# Appendix: Radiative loss and the hysteresis threshold in thermal cleaning

## Balances and conventions

A silicon deposit at uniform temperature $T$ is removed by F₂ in flowing nitrogen through Si + 2F₂ → SiF₄. It lies on a thermally insulated part that faces chamber walls at $T_0$; the gas also arrives at $T_0$. The F₂ flux $J$ is taken per unit area, and $q$ is the heat released per mole of F₂. The bulk concentration $C_0$, the film mass-transfer coefficient $k_m$ and the convective heat-transfer coefficient $h$ are constant.

First-order attack with $k=A\,e^{-E/RT}$ and film transport in series give

$$J=kC_s=k_m(C_0-C_s),\qquad x\equiv\frac{J}{k_mC_0}=\frac{k}{k+k_m},$$

where $C_s$ is the concentration at the surface and $0<x<1$. With $\theta=T/T_0$ and $G=E/(RT_0)$, every steady state satisfies

$$\ln\frac{A}{k_m}=\ln\frac{x}{1-x}+\frac{G}{\theta(x)} .$$

The heat balance enters through $\theta(x)$. Differentiation along the steady states gives

$$\frac{d\ln A}{dx}=\frac{1}{x(1-x)}-\frac{G\,\theta'(x)}{\theta^2}.$$

Since $\ln A$ runs from $-\infty$ to $+\infty$ as $x$ runs from 0 to 1, several steady states exist for some prefactor $A$ exactly when this derivative is negative somewhere:

$$G>G_c=\min_{0<x<1}\Phi(x),\qquad \Phi=\frac{\theta^2}{\theta'\,x(1-x)} .$$

Let the deposit have a positive heat capacity and let $C_s$ follow its temperature instantly. A small temperature disturbance then grows at a rate proportional to

$$\frac{Gx(1-x)}{\theta^2}-\frac{1}{\theta'}=-\frac{x(1-x)}{\theta'}\,\frac{d\ln A}{dx}.$$

States on rising parts of $\ln A(x)$ are therefore stable. The stable branch from $x=0$ ends at a local maximum, the ignition point; the one from $x=1$ ends at a local minimum, the extinction point.

## Where linear heat loss enters

The assumption examined here is that all heat leaves in proportion to $T-T_0$. Then $qJ=h(T-T_0)$, so that

$$\theta=1+Bx,\qquad B=\frac{qk_mC_0}{hT_0}.$$

Here $BT_0$ is the temperature rise at the transport limit $x=1$. The identity

$$(1+Bx)^2-4(1+B)x(1-x)=\bigl[1-(2+B)x\bigr]^2\ge 0$$

shows that $\Phi$ has its minimum at $x_0=1/(2+B)$. The condition for hysteresis is

$$BG>4(1+B),\qquad G_{c,0}=\frac{4(1+B)}{B}.$$

Linearity has been used twice: in the temperature $\theta$ and in its slope $\theta'=B$.

## First correction from radiation

Let the deposit also exchange grey-body radiation with the walls through a transparent gas, with a constant effective emissivity $\varepsilon$:

$$qJ=h(T-T_0)+\varepsilon\sigma(T^4-T_0^4).$$

$B$ keeps its convective definition. With $N=\varepsilon\sigma T_0^3/h$, the balance becomes

$$Bx=\theta-1+N(\theta^4-1).$$

Write $s=1+Bx$. To first order in $N$,

$$\theta=s-N(s^4-1),\qquad \theta'=B(1-4Ns^3).$$

At fixed $x$, the relative change of $\Phi$ is

$$\frac{\delta\Phi}{\Phi}=-\frac{2N(s^4-1)}{s}+4Ns^3=2N\left(s^3+\frac1s\right).$$

The minimum also moves, but $\Phi'(x_0)=0$ in the linear problem, so this movement changes $G_c$ only at order $N^2$. Hence, to first order, hysteresis requires

$$BG>4(1+B)\left[1+2N\left(s_0^3+\frac1{s_0}\right)\right],\qquad s_0=\frac{2(1+B)}{2+B}.$$

Radiation raises the threshold. For $B\to0$ the bracket tends to $1+4N$, which is the result of replacing $h$ by $h+4\varepsilon\sigma T_0^3$ in the linear condition.

## Size for a silicon deposit in F₂ and nitrogen

Consider a model deposit at $T_0$ = 400 K and a total pressure of 100 kPa, with 1 % F₂ by mole in nitrogen. The ideal-gas law gives $C_0$ = 0.301 mol/m³. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $k_m$ | 0.05 m/s |
| $h$ | 40 W/(m² K) |
| $q$ | 800 kJ/mol |
| $E$ | 33 kJ/mol |
| $\varepsilon$ | 0.2 |

They give $B$ = 0.752, $N$ = 0.0181 and $G$ = 9.922. The thresholds follow:

| Heat loss | $G_c$ | Increase over linear loss |
|---|---|---|
| Linear | 9.321 | – |
| Radiation, first order in $N$ | 10.29 | 10.3 % |
| Radiation, full balance minimised numerically | 10.21 | 9.48 % |

The first-order term slightly overstates the increase, but both radiative thresholds lie above $G$, while the linear threshold lies below it. For this model deposit, the linear condition predicts ignition and extinction over some range of $A$. With radiation included, each $A$ has a single steady state, and the hysteresis disappears.

The emissivity $\varepsilon$ is varied from 0 to 1 in the figure, which shows the threshold $G_c$ at fixed $T_0$ = 400 K, $h$ = 40 W/(m² K) and $B$ = 0.752. Hysteresis is possible only where $G_c$ lies below the deposit's $G$, and the full threshold crosses this line at an emissivity below the assumed 0.2. The first-order result follows the full balance closely at small $\varepsilon$ and overstates the threshold more and more as $\varepsilon$ grows.

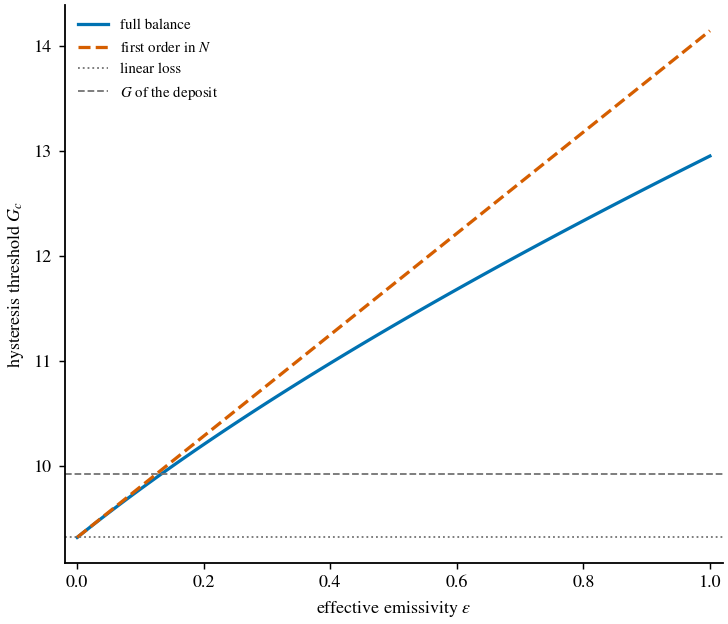

